# Choosing a band gap for a gate oxide

A gate oxide needs a wide band gap to limit leakage and, here, a static permittivity $\varepsilon_s$ of at least 20. The curves come from a two-band model chain of cations and anions with round, hafnia-like parameters.

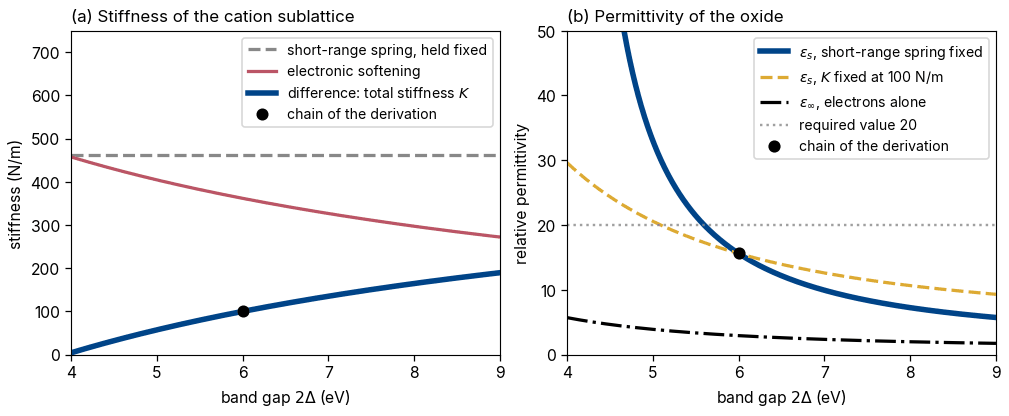

**Panel (b), thick blue curve at the dotted line.** This crossing marks the widest gap that meets the requirement. Carry its position over to (a).

**Panel (a), thick blue curve at that gap.** The stiffness $K$ is only about 80 N/m, the remainder of two much larger terms. Were the softening 5% weaker, $K$ would gain about 19 N/m and $\varepsilon_s$ would miss its target.

**Panel (b), thick blue curve at 5.2 eV.** Choose this gap for margin. Electrons supply about 4 of the permittivity of 27; the ionic 23 varies as $1/K$. The same 5% error raises $K$ from about 65 to 85 N/m, leaving $4+23\times65/85\approx22$.

**Panel (a), black dot.** Electron exchange between neighbouring sites, omitted here, would add roughly 100 N/m of softening at this gap. Set that against the dot's height: the lattice would be at the edge of instability. So 5.2 eV is a setting for this model; for a real oxide, calculate $K$ with exchange first.